Dear colleague,

You asked at what miscut Si(001) trades its single-height steps for double-height ones, and how firmly the answer stands if the surface stress anisotropy is uncertain by 20 per cent. At zero temperature the answer is
\begin{equation}
l_c=\pi a\,\exp\!\left[\frac{e_A+e_B-e_D}{2C}\right],\qquad \tan\theta_c=\frac{h}{l_c}.
\label{result}
\end{equation}
Here $e_A$ and $e_B$ are the energies per length of the two kinds of single step, $e_D$ is that of the double step, $h$ is the single-step height, and $l_c$ is the critical width of the terraces between single steps. The length $a$ and the coefficient $C$ are defined below. I derive the formula first and then put numbers in.

\section*{Premises}

\begin{enumerate}
\item The temperature is zero and the steps are straight, parallel to $[1\bar10]$. The $x$ axis is $[110]$, across the steps, and $z$ points along $[001]$ into the solid, which fills $z>0$.
\item Each terrace carries one dimer orientation. It turns by $90^\circ$ across a single step and is unchanged across a double step. Single steps therefore alternate between kinds $A$ and $B$.
\item The surface stress component $\tau_{xx}$ takes two values, one for each dimer orientation. They differ by $F>0$, the stress anisotropy.
\item The solid responds by linear elasticity, with its mean in-plane strain held at zero. In the elastic problem the surface is a flat (001) plane, and the surface energy is linear in strain. Steps load the solid through the jumps of $\tau_{xx}$ alone; force dipoles at steps are left out.
\item Each jump is spread over the Lorentzian $g(x)=(a/\pi)/(x^2+a^2)$ of half-width $a$. The energies $e_A$, $e_B$ and $e_D$ exclude the elastic relaxation energy calculated below.
\item Two uniform arrays compete at the same miscut: single steps, with two terraces per period, and equally spaced double steps. Mixed sequences and faceting are excluded.
\end{enumerate}

The fourfold screw operation of the diamond structure maps one terrace orientation onto the other. At zero mean strain both therefore have the same energy per area, and this energy cancels from the comparison.

\section*{How the solid yields to a tangential load}

I need the surface displacement $u$ along $x$ caused by a tangential force density $t(x)$. In the rotated axes, the stiffnesses that enter follow from the cubic constants $C_{11}$, $C_{12}$, $C_{44}$:
\begin{equation}
b_{11}=\tfrac12(C_{11}+C_{12}+2C_{44}),\quad b_{13}=C_{12},\quad b_{33}=C_{11},\quad b_{55}=C_{44}.
\label{stiff}
\end{equation}
The first can be checked by energy. A unit extension along $[110]$ has cubic-axis extensions $\tfrac12,\tfrac12$ and engineering shear 1, so twice its energy density is $C_{11}/2+C_{12}/2+C_{44}$. The cross term with an extension along $[001]$ gives $C_{12}$, and a shear in the $xz$ plane gives $C_{44}$.

Nothing depends on $y$, and by reflection symmetry the $y$ displacement stays zero. For wavenumber $q>0$, try $u=Ue^{iqx-qsz}$ and $w=iWe^{iqx-qsz}$ for the displacements along $x$ and $z$. With $d=b_{13}+b_{55}$, equilibrium in the solid requires
\begin{equation}
\begin{aligned}
(b_{55}s^2-b_{11})U+d\,s\,W&=0,\\
-d\,s\,U+(b_{33}s^2-b_{55})W&=0.
\end{aligned}
\label{bulk}
\end{equation}
A nonzero solution exists if the determinant vanishes, which gives
\begin{equation}
s^4-Ss^2+m^2=0,\quad
S=\frac{b_{11}b_{33}-b_{13}^2-2b_{13}b_{55}}{b_{33}b_{55}},\quad
m=\sqrt{\frac{b_{11}}{b_{33}}}.
\label{quartic}
\end{equation}
For the silicon constants used below, $|S|<2m$. The two values of $s^2$ are then complex conjugates, and so are the two roots $s_1,s_2$ with positive real part, which decay into the solid. Hence $s_1s_2=m$ and $s_1+s_2=\sqrt{S+2m}$.

The first line of \eqref{bulk} gives $W_k=r_kU_k$ with $r_k=(b_{11}-b_{55}s_k^2)/(d s_k)$. At the surface the normal traction vanishes and the tangential one equals the load:
\begin{equation}
\sum_k(b_{13}-b_{33}s_kr_k)U_k=0,\qquad
t_q=q\,b_{55}\sum_k(s_k+r_k)U_k.
\label{boundary}
\end{equation}
Write $P=b_{13}d-b_{11}b_{33}$ and $Q=b_{33}b_{55}$. The first bracket in \eqref{boundary} is $A_k=(P+Qs_k^2)/d$, so $U_1=\kappa A_2$ and $U_2=-\kappa A_1$ with a common factor $\kappa$. The surface displacement is then
\begin{equation}
U_1+U_2=\frac{\kappa Q(s_2^2-s_1^2)}{d}.
\label{usum}
\end{equation}
For the load, use $s_k+r_k=(b_{11}+b_{13}s_k^2)/(ds_k)$ and $b_{11}=b_{33}m^2$:
\begin{equation}
\begin{aligned}
\sum_k(s_k+r_k)U_k=\frac{\kappa(s_2-s_1)}{d^2}\big[&b_{33}m(P+QS)-b_{13}P\\
&+b_{11}Q+b_{13}Qm\big].
\end{aligned}
\label{load}
\end{equation}
Since $P+QS=-b_{13}b_{55}$, the first and last terms cancel. The remaining two add up to $d(b_{11}b_{33}-b_{13}^2)$. Dividing \eqref{usum} by the load gives
\begin{equation}
u_q=\frac{G}{|q|}\,t_q,\qquad
G=\frac{b_{33}\sqrt{S+2m}}{b_{11}b_{33}-b_{13}^2}.
\label{G}
\end{equation}
The modulus sign covers negative $q$, because $u$ and $t$ are real functions and $G$ is real.

\section*{Elastic energy of the single-step array}

The stress $\tau_{xx}(x)$ contributes $\int\tau_{xx}\,\partial_xu\,dx$ to the energy per length of step. Integrated by parts over a period, this is $-\int t\,u\,dx$ with $t=d\tau_{xx}/dx$. The strained solid stores $+\tfrac12\int t\,u\,dx$ at equilibrium, by Clapeyron's theorem. The sum is the relaxation energy
\begin{equation}
E_{\rm el}=-\frac12\int t\,u\,dx .
\label{clap}
\end{equation}

Let the terraces have widths $(1+p)l$ and $(1-p)l$ in turn, with $-1<p<1$. The period is $2l$ and the mean width is $l$, fixed by the miscut. Each period holds one force $+F$ per length at $x=0$ and one force $-F$ at $x=(1+p)l$. The Lorentzian has the Fourier transform $e^{-|q|a}$, so with $q_n=\pi n/l$
\begin{equation}
t_n=\frac{F}{2l}\,e^{-|q_n|a}\left[1-e^{-i\pi n(1+p)}\right].
\label{tn}
\end{equation}
The term $n=0$ vanishes because the forces balance. By Parseval's theorem the energy per area is $-\tfrac12\sum_{n\ne0}G|t_n|^2/|q_n|$. One step goes with the area $l$ per unit length, so the energy per length of step is
\begin{equation}
\varepsilon(l,p)=-C\sum_{n=1}^{\infty}\frac{z^n}{n}\left[1-\cos\pi n(1+p)\right],\quad
C=\frac{GF^2}{2\pi},\quad z=e^{-2\pi a/l}.
\label{C}
\end{equation}
This defines $C$, the stress-domain coefficient. The logarithmic series sums to
\begin{equation}
\varepsilon(l,p)=-\frac C2\ln\frac{1+2z\cos\pi p+z^2}{(1-z)^2}.
\label{p}
\end{equation}
The logarithm is largest at $p=0$, so equal terraces have the lowest energy. There
\begin{equation}
\varepsilon(l,0)=-C\ln\frac{1+z}{1-z}=-C\ln\coth\frac{\pi a}{l}.
\label{coth}
\end{equation}
As $l/a$ grows, $\coth(\pi a/l)$ approaches $l/(\pi a)$, and the energy takes the form
\begin{equation}
\varepsilon(l,0)\simeq-C\ln\frac{l}{\pi a}\qquad(l\gg\pi a).
\label{log}
\end{equation}
The factor $\pi$ thus belongs to the convention that $a$ is the Lorentzian half-width.

\section*{Single against double steps}

Take a piece of surface of width $2l$. It descends by $2h$, either through one $A$ step and one $B$ step or through one double step. In the second case every terrace has the same dimer orientation, $\tau_{xx}$ does not jump, and the elastic energy \eqref{clap} is zero. With $\Delta=e_A+e_B-e_D$, the energy of the single-step array minus that of the double-step array, per area, is
\begin{equation}
\delta(l)=\frac{1}{2l}\left[\Delta-2C\ln\coth\frac{\pi a}{l}\right].
\label{delta}
\end{equation}
The factor 2 before $C$ counts the two single steps that one double step replaces.

The logarithm rises steadily from 0 to infinity as $l$ runs from 0 to infinity. If $\Delta\le0$, single steps win at every width. If $\Delta>0$, there is one crossing. Double steps win below it and single steps above it. With $X=e^{-\Delta/2C}$ the crossing lies at
\begin{equation}
l_c^{*}=\frac{\pi a}{\operatorname{artanh}X}.
\label{exact}
\end{equation}
For small $X$, $\operatorname{artanh}X$ reduces to $X$, and \eqref{exact} becomes the first formula in \eqref{result}. The expansion $\operatorname{artanh}X=X+X^3/3+X^5/5+\dots$ also bounds the error of this step:
\begin{equation}
0<\frac{l_c}{l_c^{*}}-1<\frac{X^2}{3(1-X^2)} .
\label{bound}
\end{equation}

A surface that drops by $h$ per terrace width $l$ is inclined by $\tan\theta=h/l$. This gives the second formula in \eqref{result}: single steps for $\theta<\theta_c$, double steps for $\theta>\theta_c$. On the double-step side the terraces are $2l$ wide, so a width read from a double-stepped surface must be halved before you compare it with $l_c$.

\section*{What the stress anisotropy does}

Hold the step energies, $a$ and $G$ fixed. Since $C\propto F^2$, equation \eqref{result} gives
\begin{equation}
\frac{d\ln l_c}{d\ln F}=-\frac{\Delta}{C}=-2\ln\frac{l_c}{\pi a}.
\label{sens}
\end{equation}
The wider the critical terrace, the more sharply it depends on $F$. For a finite change $F\to\lambda F$ the exponent is divided by $\lambda^2$:
\begin{equation}
l_c(\lambda F)=\pi a\left(\frac{l_c(F)}{\pi a}\right)^{1/\lambda^2}.
\label{scale}
\end{equation}

The step energies and $a$ must be quoted together. If you describe the same array with another half-width $a'$, its energy \eqref{log} is unchanged provided $e_A+e_B$ is lowered by $2C\ln(a'/a)$. The exponential in \eqref{result} then falls by the factor $a/a'$, and $l_c$ stays the same. This compensation contains $C$, so a sweep of $F$ at fixed step energies refers to one chosen $a$.

\section*{Numbers for Si(001)}

The elastic constants are the compiled values of Oses (2018), with no temperature stated: $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. I use them as the constants of the zero-temperature model. Equations \eqref{stiff} and \eqref{quartic} give $S=$ 1.36 and $m=$ 1.08, which confirms $|S|<2m$. Equation \eqref{G} gives $G=$ 11.1 TPa$^{-1}$.

The other inputs are assumed:
\begin{itemize}
\item a cubic lattice parameter $L=$ 0.54 nm, hence $h=L/4=$ 0.135 nm;
\item a half-width equal to the surface period, $a=L/\sqrt2=$ 0.382 nm;
\item step energies $e_A=$ 0.07 eV/nm, $e_B=$ 0.23 eV/nm and $e_D=$ 0.20 eV/nm;
\item a central stress anisotropy $F=$ 1.2 N/m.
\end{itemize}
The critical widths and angles below are therefore those of the model.

The step energies combine to $\Delta=$ 0.100 eV/nm. At the central anisotropy, \eqref{C} gives $C=$ 15.8 meV/nm, so the exponent is $\Delta/(2C)=$ 3.16. With $\pi a=$ 1.20 nm this yields
\begin{equation}
l_c= 28.2\ \mathrm{nm},\qquad \theta_c= 0.274^\circ .
\end{equation}

Now change $F$ by 20 per cent either way, with everything else fixed:
\begin{center}
\begin{tabular}{lccccc}
 & $F$ (N/m) & $C$ (meV/nm) & $\Delta/2C$ & $l_c$ (nm) & $\theta_c$ (deg)\\ \hline
lower & 0.960 & 10.1 & 4.93 & 166 & 0.0465\\
central & 1.2 & 15.8 & 3.16 & 28.2 & 0.274\\
upper & 1.44 & 22.8 & 2.19 & 10.7 & 0.720
\end{tabular}
\end{center}

Lowering $F$ multiplies the critical width by 5.90, while raising it divides the width by 2.62. The two changes are unequal because the exponent varies as $1/F^2$. The small-$X$ step contributes little to this spread: even in the upper row, where $X$ is largest, the closed formula exceeds the crossing \eqref{exact} by 0.42 per cent.

For your choice of wafer, the model sorts miscuts into three ranges. Below 0.0465$^\circ$ single steps have the lower energy at all three values of $F$, and above 0.720$^\circ$ double steps do. Between these angles the preferred array depends on where $F$ lies within its 20 per cent margin, so a prediction there requires a tighter value of the stress anisotropy.

Which array does the model prefer at a given miscut and stress anisotropy? The curve shows $\theta_c$ against $F$ across the 20 per cent margin, with the step energies, $a$, $h$ and the elastic constants held at the values above; single steps have the lower energy below the curve and double steps above it. The boundary climbs from 0.0465$^\circ$ at the lower end of the margin to 0.720$^\circ$ at the upper end.

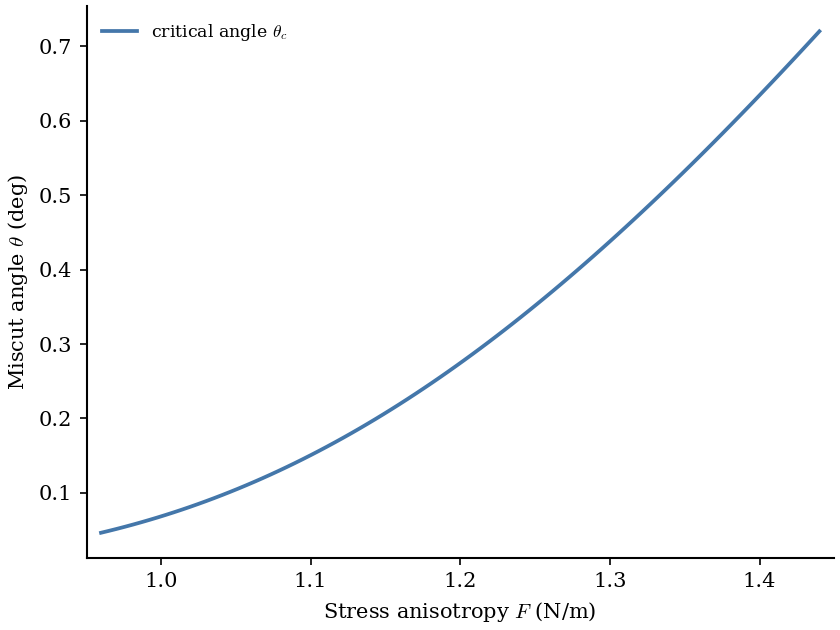

